# Interfacial DMI from spin-wave nonreciprocity

The interfacial Dzyaloshinskii–Moriya interaction (DMI) is an exchange energy that changes sign when the sense of twist of the magnetisation is reversed. Two spin waves that run in opposite directions across an in-plane magnetisation twist it in opposite senses, so the DMI raises the frequency of one and lowers that of the other. We derive this frequency difference from the energy of a thin film, and then show how the transmission between two antennas gives the DMI constant.

## 1. Geometry, conventions and premises

A ferromagnetic film of thickness $d$ fills $|z|<d/2$ and is unbounded in $x$ and $y$. It lies on a nonmagnetic metal, here Pt, and the $z$ axis points from the metal into the ferromagnet. The axes are right-handed. An applied field $\mathbf B_{\rm ext}=sB_0\hat{\mathbf y}$, with $B_0>0$ and $s=\pm1$, holds the magnetisation along $s\hat{\mathbf y}$. Waves travel along $x$. This arrangement, with the magnetisation in the plane and perpendicular to the wave vector, is the **Damon–Eshbach geometry**.

Units are SI, and a field written $B$ or $b$ is in tesla. The gyromagnetic ratio $\gamma$ is taken positive and is in rad/(s T). A wave varies as $e^{i(kx-\omega t)}$ with $\omega=2\pi f>0$. The wavenumber $k$ is in radians per unit length and carries a sign: for $k>0$ the phase moves towards $+x$. Its magnitude is $q=|k|$.

The premises are these.

1. **Continuum film.** The magnetisation is $M_s\mathbf m$, with $\mathbf m$ a unit vector that varies slowly on the atomic scale. The saturation magnetisation $M_s$, in A/m, and all other film parameters are independent of position.
2. **Uniform profile.** The direction $\mathbf m$ does not depend on $z$. An interface energy may then be divided by $d$ and treated as an energy per volume.
3. **Energy.** The energy consists of isotropic exchange with stiffness $A>0$, a uniaxial anisotropy $K$ with its axis along $z$, the Zeeman energy, the dipolar energy and the interfacial DMI.
4. **Magnetostatics.** The dipolar field obeys the magnetostatic equations. The surroundings have permeability $\mu_0$, and no currents flow in the film or the metal.
5. **Small oscillations.** The wave is a small deviation from a stable uniform state, and the equation of motion is kept to first order in its amplitude.
6. **Dynamics.** The magnetisation obeys the Landau–Lifshitz–Gilbert equation with damping constant $\alpha$:

$$\frac{\partial\mathbf m}{\partial t}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\frac{\partial\mathbf m}{\partial t},\qquad \mathbf B_{\rm eff}=-\frac1{M_s}\frac{\delta W}{\delta\mathbf m}.\tag{1}$$

Here $W=\int w\,dx\,dy$, and $w$ is the energy per volume averaged over the thickness. We set $\alpha=0$ until Section 7.

## 2. The DMI energy

Model the magnetic layer that touches the metal as a square lattice of spacing $a$. Each bond between neighbouring moments $i$ and $j$ has the energy

$$E_{ij}=J_D\,(\hat{\mathbf z}\times\hat{\mathbf e}_{ij})\cdot(\mathbf m_i\times\mathbf m_j),\tag{2}$$

where $\hat{\mathbf e}_{ij}$ is the unit vector from $i$ to $j$. Exchanging $i$ and $j$ reverses both brackets, so the energy does not depend on how the bond is labelled. Equation (2) defines the DMI of the model and fixes its sign.

For a bond along $x$, Premise 1 allows the expansion $\mathbf m_j=\mathbf m_i+a\,\partial_x\mathbf m$. The cross product becomes $a\,\mathbf m\times\partial_x\mathbf m$. Since $\hat{\mathbf z}\times\hat{\mathbf x}=\hat{\mathbf y}$, the bond selects its $y$ component and has the energy $J_Da\,(m_z\partial_xm_x-m_x\partial_xm_z)$. For a bond along $y$, $\hat{\mathbf z}\times\hat{\mathbf y}=-\hat{\mathbf x}$ gives $J_Da\,(m_z\partial_ym_y-m_y\partial_ym_z)$.

Each area $a^2$ holds one bond of each kind. Dividing their sum by the film volume $a^2d$ above that area gives

$$w_{\rm DM}=D\left(m_z\partial_xm_x-m_x\partial_xm_z+m_z\partial_ym_y-m_y\partial_ym_z\right),\qquad D=\frac{D_s}{d}.\tag{3}$$

The interface constant $D_s=J_D/a$ is in J/m, and the film constant $D$ is in J/m². Equation (2) is odd in the interface normal. If the top surface also carries a DMI, and each constant is defined with its normal pointing into the ferromagnet, then $D_s$ in Eq. (3) is the bottom value minus the top value. Two identical interfaces cancel.

The same $D$ sets the chirality of a domain wall. For a rotation in the $xz$ plane, $\mathbf m=(\sin\theta,0,\cos\theta)$, Eq. (3) reduces to $w_{\rm DM}=D\,\partial_x\theta$. Across a Néel wall between up and down domains, $\theta$ changes by $+\pi$ or $-\pi$, so the DMI adds $+\pi D$ or $-\pi D$ to the energy per wall area. For $D>0$ the wall in which $\theta$ decreases along $x$ has the lower energy.

## 3. The effective field

For a magnetisation that depends on $x$ and $t$, Premise 3 gives

$$w=A\,(\partial_x\mathbf m)^2-Km_z^2-M_s\,\mathbf m\cdot\mathbf B_{\rm ext}-\tfrac{1}{2}\mu_0M_s\,\mathbf m\cdot\langle\mathbf h\rangle+w_{\rm DM}.\tag{4}$$

Here $\mathbf h$ is the dipolar field in A/m, and angle brackets denote the average over the thickness. A positive $K$ favours the film normal; $K$ includes any interface anisotropy divided by $d$.

For the local terms, the functional derivative is the Euler–Lagrange expression

$$\frac{\delta W}{\delta m_j}=\frac{\partial w}{\partial m_j}-\partial_x\frac{\partial w}{\partial(\partial_xm_j)}.$$

Exchange thus contributes the field $2(A/M_s)\,\partial_x^2\mathbf m$, anisotropy contributes $2(K/M_s)\,m_z\hat{\mathbf z}$, and the Zeeman term contributes $\mathbf B_{\rm ext}$. The dipolar energy is a symmetric quadratic form in $\mathbf m$, by the reciprocity theorem of magnetostatics. Varying it cancels the factor $\tfrac{1}{2}$ and gives the field $\mu_0\langle\mathbf h\rangle$.

In the DMI term, each component appears once undifferentiated and once differentiated, and the two contributions add:

$$\frac{\delta W_{\rm DM}}{\delta m_x}=-D\,\partial_xm_z-\partial_x(Dm_z)=-2D\,\partial_xm_z,$$

$$\frac{\delta W_{\rm DM}}{\delta m_z}=D\,\partial_xm_x+\partial_x(Dm_x)=2D\,\partial_xm_x.$$

The DMI field is therefore

$$\mathbf B_{\rm DM}=\frac{2D}{M_s}\left(\partial_xm_z,\;0,\;-\partial_xm_x\right).\tag{5}$$

It contains one spatial derivative, so for a plane wave it is odd in $k$. The exchange field contains two and is even.

## 4. The dipolar field

To attribute a frequency difference to the DMI, we must know how the dipolar field behaves when $k$ is reversed. The uniform in-plane magnetisation of an unbounded film has no magnetic charges and produces no field. The wave has transverse components

$$(m_x,m_z)=(u_x,u_z)\,e^{i(kx-\omega t)},$$

where $u_x$ and $u_z$ are complex amplitudes and the real part is understood. We omit the common exponential in this section.

By Premise 4, $\mathbf h=-\nabla\psi$ and $\nabla^2\psi=-\rho$, with magnetic charge density $\rho=-\nabla\cdot(M_s\mathbf m)$. The wave carries a volume charge $-ikM_su_x$ inside the film and surface charges $\pm M_su_z$ at $z=\pm d/2$. The potential obeys $(\partial_z^2-q^2)\psi=-\rho$. The solution for a unit sheet of charge at $z'$ that decays away from the sheet is

$$G(z-z')=\frac{e^{-q|z-z'|}}{2q}.$$

For a point inside the film, splitting the integral at $z'=z$ gives

$$\int_{-d/2}^{d/2}G(z-z')\,dz'=\frac{1-e^{-qd/2}\cosh qz}{q^2},$$

and the two surfaces give $G(z-d/2)-G(z+d/2)=e^{-qd/2}\sinh(qz)/q$. Define $C(z)=e^{-qd/2}\cosh qz$ and $S(z)=e^{-qd/2}\sinh qz$. Weighting each contribution by its charge, we obtain

$$\psi=M_s\left[-\frac{iu_x}{k}\,(1-C)+\frac{u_z}{q}\,S\right].\tag{6}$$

The field components $h_x=-ik\psi$ and $h_z=-\partial_z\psi$ are

$$\begin{aligned}h_x&=-M_s\left[(1-C)\,u_x+i\,\mathrm{sgn}(k)\,S\,u_z\right],\\ h_z&=-M_s\left[i\,\mathrm{sgn}(k)\,S\,u_x+C\,u_z\right].\end{aligned}\tag{7}$$

The terms in $S$ depend on the direction of travel. However, $S$ is odd in $z$, and the magnetisation, whose profile is uniform, responds to the thickness average, in which these terms vanish. The average of $C$ is $(1-e^{-qd})/(qd)$. Hence

$$\langle h_x\rangle=-M_sP\,u_x,\qquad\langle h_z\rangle=-M_s(1-P)\,u_z,\qquad P=1-\frac{1-e^{-qd}}{qd}.\tag{8}$$

The factor $P$ rises from 0 at $qd=0$ towards 1 at large $qd$. It is a function of $q$, so the averaged dipolar field acts in the same way on both directions of travel.

## 5. The dispersion relation

### Linearised motion

To first order in the amplitude, $\mathbf m=(m_x,s,m_z)$ and $\mathbf B_{\rm eff}=(b_x,sB_0,b_z)$, where $b_x$ and $b_z$ are the fields produced by the wave. The $x$ and $z$ components of Eq. (1) become

$$\partial_tm_x=s\gamma\,(B_0m_z-b_z),\qquad\partial_tm_z=-s\gamma\,(B_0m_x-b_x).\tag{9}$$

For a plane wave, $\partial_x$ becomes $ik$. Collecting the fields of Sections 3 and 4 gives the amplitudes

$$b_x=-\left(\frac{2Ak^2}{M_s}+\mu_0M_sP\right)u_x+i\,\frac{2Dk}{M_s}\,u_z,$$

$$b_z=-\left(\frac{2Ak^2}{M_s}+\mu_0M_s(1-P)-2\frac{K}{M_s}\right)u_z-i\,\frac{2Dk}{M_s}\,u_x.$$

Define two restoring fields and a DMI field:

$$\begin{aligned}B_1&=B_0+\frac{2Aq^2}{M_s}+\mu_0M_sP,\\ B_2&=B_0+\frac{2Aq^2}{M_s}+\mu_0M_s(1-P)-2\frac{K}{M_s},\\ B_D&=\frac{2Dk}{M_s}.\end{aligned}\tag{10}$$

The field $B_1$ opposes a tilt within the plane, and $B_2$ opposes a tilt out of it. Both are even in $k$, while $B_D$ is odd. With $\partial_t$ replaced by $-i\omega$, Eq. (9) reads

$$-i\omega u_x=s\gamma\,(B_2u_z+iB_Du_x),\qquad-i\omega u_z=-s\gamma\,(B_1u_x-iB_Du_z).$$

In each equation the DMI term multiplies the same amplitude as $\omega$ does. Moving it to the left gives

$$-i(\omega+s\gamma B_D)\,u_x=s\gamma B_2\,u_z,\qquad i(\omega+s\gamma B_D)\,u_z=s\gamma B_1\,u_x.\tag{11}$$

A nonzero solution requires a vanishing determinant. Since $s^2=1$, this condition is $(\omega+s\gamma B_D)^2=\gamma^2B_1B_2$. Taking the upper root, we have

$$\omega(k)=\omega_0(q)-s\,\frac{2\gamma D}{M_s}\,k,\qquad\omega_0=\gamma\sqrt{B_1B_2}.\tag{12}$$

The lower root equals $-\omega(-k)$. It is the complex-conjugate description of the wave with wavenumber $-k$ and adds no further mode. No expansion in $D$ or in $qd$ was made in reaching Eq. (12).

### Stability of the uniform state

Premise 5 requires that a wave cost energy. To second order, $m_y=s[1-(m_x^2+m_z^2)/2]$, so the Zeeman energy rises by $M_sB_0(m_x^2+m_z^2)/2$. The other terms of Eq. (4) are quadratic and add up to $-M_s(m_xb_x+m_zb_z)/2$, apart from a total derivative. The average over one wavelength is

$$\overline{\delta w}=\frac{M_s}{4}\left[B_1|u_x|^2+B_2|u_z|^2+2B_D\,\mathrm{Im}(u_x^*u_z)\right].\tag{13}$$

Because $B_1>0$, this form is positive definite if and only if

$$B_1B_2>B_D^2,\tag{14}$$

which must hold at every $q$. The same inequality makes Eq. (12) real and positive for both directions.

For $K\le0$ there is a simple sufficient condition. Both restoring fields are then at least $B_0+2Aq^2/M_s$. By the inequality of the arithmetic and geometric means, this sum is at least $2q\sqrt{2AB_0/M_s}$. Comparison with $|B_D|=2|D|q/M_s$ shows that Eq. (14) holds at every $q$ if

$$|D|<\sqrt{2AB_0M_s}.\tag{15}$$

## 6. The frequency difference

Evaluate Eq. (12) at $k=+q$ and at $k=-q$, and subtract. The term $\omega_0$ cancels and the DMI term doubles, leaving $-4s\gamma Dq/M_s$. Division by $2\pi$ gives the signed difference

$$\Delta f\equiv f(q)-f(-q)=-s\,\frac{2\gamma D\,q}{\pi M_s}.\tag{16}$$

Its magnitude is

$$\boxed{\;|f(k)-f(-k)|=\frac{2\,|\gamma D|\,|k|}{\pi M_s}\;}\tag{17}$$

This holds under Premises 1 to 6 with $\alpha=0$, for $D$ defined by Eq. (3). The combination $Dq/M_s$ is in tesla, so the right-hand side is a frequency. In terms of $\gamma'=\gamma/2\pi$, in Hz/T, the same result is $4\gamma'|D|q/M_s$.

Three consequences follow from Eq. (16).

- The quantities $A$, $K$ and $B_0$ and the dipolar factor $P$ have dropped out. They set the mean frequency, but they are not needed to obtain $D$.
- The difference is proportional to $q$ and reverses with the magnetisation.
- Since $D=D_s/d$, the difference is proportional to $D_s/(M_sd)$. At fixed $D_s$ and $M_s$ it falls as $1/d$, and obtaining $D_s$ from it requires the magnetic moment per area, $M_sd$.

### Why the two directions differ

Substituting Eq. (12) into Eq. (11) gives $u_z=-is\sqrt{B_1/B_2}\,u_x$. Choose $u_x=u$ real, and write $r=\sqrt{B_1/B_2}$ and $\chi=kx-\omega t$. The real wave is then

$$m_x=u\cos\chi,\qquad m_z=s\,r\,u\sin\chi.$$

At a fixed position, the magnetisation traces an ellipse whose shape does not depend on $D$. Its sense of rotation in time is set by $s$ and is the same for both directions of travel. At a fixed time, its sense of rotation along $x$ therefore reverses with $k$. Inserting the wave into Eq. (3) gives

$$w_{\rm DM}=-s\,D\,k\,r\,u^2.$$

The wave whose twist lowers the DMI energy, the one with $sDk>0$, is the one whose frequency is lowered in Eq. (12).

### Other in-plane field directions

Let the field and the static magnetisation point along $\mathbf m_0=(\cos\varphi,\sin\varphi,0)$, with the wave still along $x$. Let $m_1$ be the small component along $\mathbf m_0\times\hat{\mathbf z}$, so that $m_x=\cos\varphi+m_1\sin\varphi$ to first order. To second order in the amplitude, Eq. (3) becomes

$$w_{\rm DM}=-D\cos\varphi\;\partial_xm_z+D\sin\varphi\,(m_z\partial_xm_1-m_1\partial_xm_z).$$

The first term is a total derivative and does not affect the motion. The second has the earlier form, with $D$ replaced by $D\sin\varphi$. In $B_1$, the factor $P$ becomes $P\sin^2\varphi$: one sine comes from the volume charge and one from projecting $h_x$ onto the direction of $m_1$. This change is even in $k$, so

$$\Delta f(\varphi)=-\frac{2\gamma D\,q}{\pi M_s}\,\sin\varphi.\tag{18}$$

The magnitude is largest in the Damon–Eshbach geometry, $\varphi=\pm\pi/2$, and vanishes for propagation along the magnetisation.

## 7. The effect of damping

The damping term in Eq. (1) is equivalent to an extra field $-(\alpha/\gamma)\,\partial_t\mathbf m$. For a plane wave it replaces $B_1$ and $B_2$ by $B_1-i\alpha\omega/\gamma$ and $B_2-i\alpha\omega/\gamma$. Write $\omega_D=s\gamma B_D$ and $\sigma=\gamma(B_1+B_2)/2$. The determinant condition becomes

$$(\omega+\omega_D)^2=(\gamma B_1-i\alpha\omega)(\gamma B_2-i\alpha\omega),$$

or, after expansion,

$$(1+\alpha^2)\,\omega^2+2(\omega_D+i\alpha\sigma)\,\omega+\omega_D^2-\omega_0^2=0.$$

For real $k$, the root that continues Eq. (12) is

$$\omega=\frac{-\omega_D-i\alpha\sigma+\sqrt Q}{1+\alpha^2},\qquad Q=(1+\alpha^2)\,\omega_0^2-\alpha^2(\sigma^2+\omega_D^2)+2i\alpha\sigma\omega_D.\tag{19}$$

We take $\alpha$ small enough that $\mathrm{Re}\,Q>0$, and use the square root with positive real part. Reversing $k$ reverses $\omega_D$ and turns $Q$ into its complex conjugate, which leaves $\mathrm{Re}\sqrt Q$ unchanged. The square root therefore cancels from the difference of the real frequencies. Damping divides Eq. (16) and Eq. (17) by $1+\alpha^2$.

To first order in $\alpha$, $\sqrt Q=\omega_0+i\alpha\sigma\omega_D/\omega_0$. At this order the real frequency is that of Eq. (12), and the amplitude decays in time at the rate

$$\Gamma=-\mathrm{Im}\,\omega=\alpha\sigma\left(1-\frac{\omega_D}{\omega_0}\right).\tag{20}$$

## 8. Propagating spin-wave spectroscopy

Place two antennas parallel to $y$ on the film, a distance $L$ apart. One launches a wave at a set frequency and the other detects it; exchanging their roles reverses the direction of travel. We add one premise for the measurement: the phases contributed by antennas and cables have been calibrated out, so each transmission trace gives the unwrapped propagation phase $\Phi=qL$ as a function of frequency. We work to first order in $\alpha$.

Label the directions $+x$ and $-x$ by $\pm$, and define the velocity $v_D=2\gamma D/M_s$. By Eq. (12), the frequencies and group speeds are

$$\omega_\pm(q)=\omega_0(q)\mp s\,v_Dq,\qquad v_\pm=v_0\mp s\,v_D,\tag{21}$$

where $v_0=d\omega_0/dq$. With primes denoting derivatives with respect to $q$, Eqs. (8) and (10) give

$$\begin{aligned}v_0&=\frac{\gamma\,(B_1'B_2+B_1B_2')}{2\sqrt{B_1B_2}},\\ B_{1,2}'&=\frac{4Aq}{M_s}\pm\mu_0M_sd\,\frac{1-(1+qd)\,e^{-qd}}{(qd)^2},\end{aligned}\tag{22}$$

with the upper sign for $B_1'$. We require $v_0>|v_D|$ over the band used. Each frequency then belongs to one wavenumber in each direction, and energy travels the same way as the phase.

At a real drive frequency, the decay term $-i\Gamma_\pm$ must be balanced by an imaginary part $\Gamma_\pm/v_\pm$ of the wavenumber. The amplitude therefore falls by a factor $e$ over the length $\ell_\pm=v_\pm/\Gamma_\pm$, while the phase is unchanged at this order. The two traces can be compared in two ways.

**At equal phase.** Points with the same $\Phi$ have the same wavenumber $q=\Phi/L$. Their separation in frequency is $\Delta f$, and Eq. (16) gives

$$D=-s\,\frac{\pi M_s\,\Delta f}{2\gamma\,q}.\tag{23}$$

Because $\Delta f$ is odd in $s$, half the difference between the readings for $s=+1$ and $s=-1$ retains the DMI signal and removes any offset that does not depend on the field direction.

**At equal frequency.** Drive both directions at $\omega_0(q)$, and let $q_\pm$ be the two wavenumbers that are excited. Expanding Eq. (21) to first order in $v_D$ gives $v_0\,(q_\pm-q)=\pm s\,v_Dq$. The propagation phases then differ by

$$\Delta\Phi=(q_+-q_-)\,L\simeq s\,\frac{2v_Dq\,L}{v_0}=-2\pi\,\Delta f\,\frac{L}{v_0}.\tag{24}$$

Its magnitude is the angular frequency difference multiplied by the transit time $L/v_0$. This second reading needs $v_0$ in addition to $\gamma$, $M_s$ and $q$.

## 9. Numerical illustration: a model Pt/permalloy bilayer

Take a model of a permalloy film, 5 nm thick, on Pt. All of its material parameters are assumed round values, so the results belong to the model and are not measured properties of Pt/permalloy.

| Assumed parameter | Value |
|---|---|
| Saturation magnetisation $M_s$ | 800 kA/m |
| Exchange stiffness $A$ | 10 pJ/m |
| Gyromagnetic ratio $\gamma$ | 1.8 × 10¹¹ rad/(s T) |
| Interface DMI constant $D_s$ | 1 pJ/m |
| Damping constant $\alpha$ | 0.01 |

We also assume $K=0$. The applied field is 50 mT along $+y$, so $s=+1$. The antennas are 1.5 µm apart, and the traces are compared at a wavenumber of 8 rad/µm, which is a wavelength of 785 nm.

**Stability.** Equation (3) gives $D$ = 0.200 mJ/m². This is below the bound of 0.894 mJ/m² from Eq. (15), so Eq. (14) holds at every wavenumber.

**Fields.** With $qd$ = 0.0400, Eq. (8) gives $P$ = 0.0197. From Eq. (10) we then have $B_1$ = 71.4 mT, $B_2$ = 1037 mT and $|B_D|$ = 4 mT. The mean frequency $\omega_0/2\pi$ is 7.798 GHz. From Eq. (22) we obtain $v_0$ = 928 m/s, which exceeds $v_D$ = 90 m/s, as Section 8 requires.

**The two waves.** At the chosen wavenumber, Eq. (20) and Eq. (21) give the following values.

| Quantity | Towards $+x$ | Towards $-x$ |
|---|---|---|
| Frequency (GHz) | 7.683 | 7.912 |
| Group speed (m/s) | 838 | 1018 |
| Decay rate $\Gamma$ (1/ns) | 0.983 | 1.012 |
| Decay length $\ell$ (µm) | 0.85 | 1.01 |
| Amplitude factor $e^{-L/\ell}$ | 0.17 | 0.22 |

The frequency difference from Eq. (16) is $\Delta f$ = −229 MHz, with the wave towards $+x$ at the lower frequency. Reversing the field exchanges the two columns. 

The two branches of Eq. (21) move apart in proportion to $q$, one on each side of the mean frequency that the film would have without DMI. They are plotted against the wavenumber for the model film, with $D$ = 0.200 mJ/m², $B_0$ = 50 mT and $s=+1$. The vertical line at 8 rad/µm cuts them at the two frequencies of the table, 229 MHz apart, while the horizontal line at 7.798 GHz cuts them at the wavenumbers $q_-$ and $q_+$ that set the phase difference in Eq. (24).

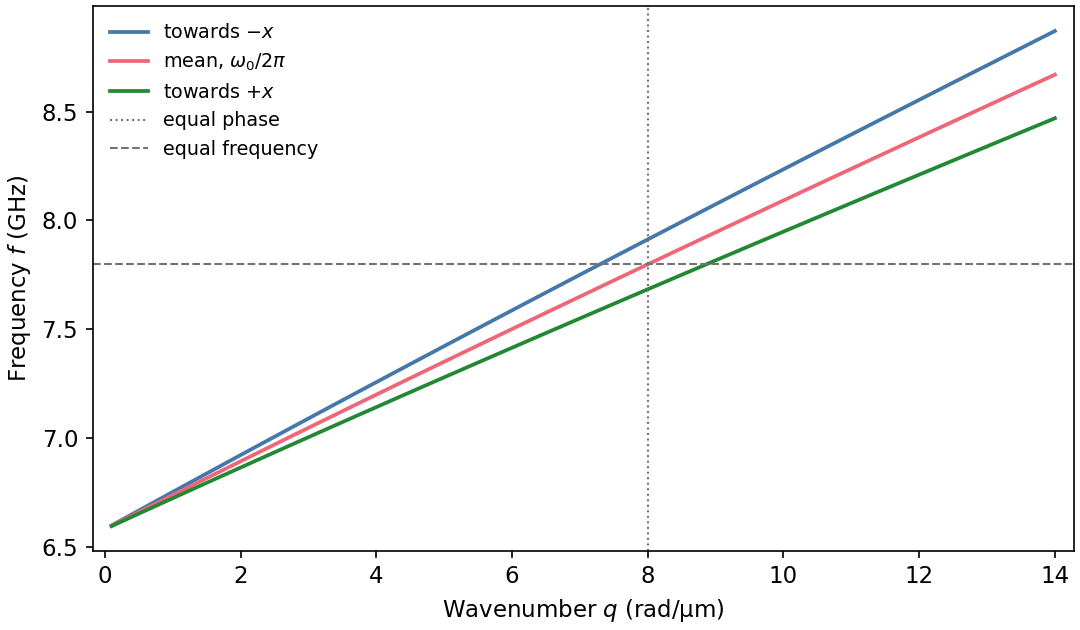

**Phase reading.** At the mean frequency, the first-order formula, Eq. (24), gives a phase difference of 2.33 rad. Solving Eq. (21) numerically for $q_+$ and $q_-$ gives 2.35 rad.

**Extracting the DMI constant.** For this film and wavenumber, Eq. (23) converts frequency to $|D|$ at a rate of 1150 MHz per mJ/m². An assumed uncertainty of 5 MHz in $\Delta f$, with $M_s$, $\gamma$ and $q$ taken as known, corresponds to 0.0044 mJ/m² in $D$, or 2.2 % of its value. Applied to the two frequencies in the table, Eq. (23) returns $D$ = 0.200 mJ/m², and multiplication by the thickness returns the interface constant $D_s$ = 1 pJ/m.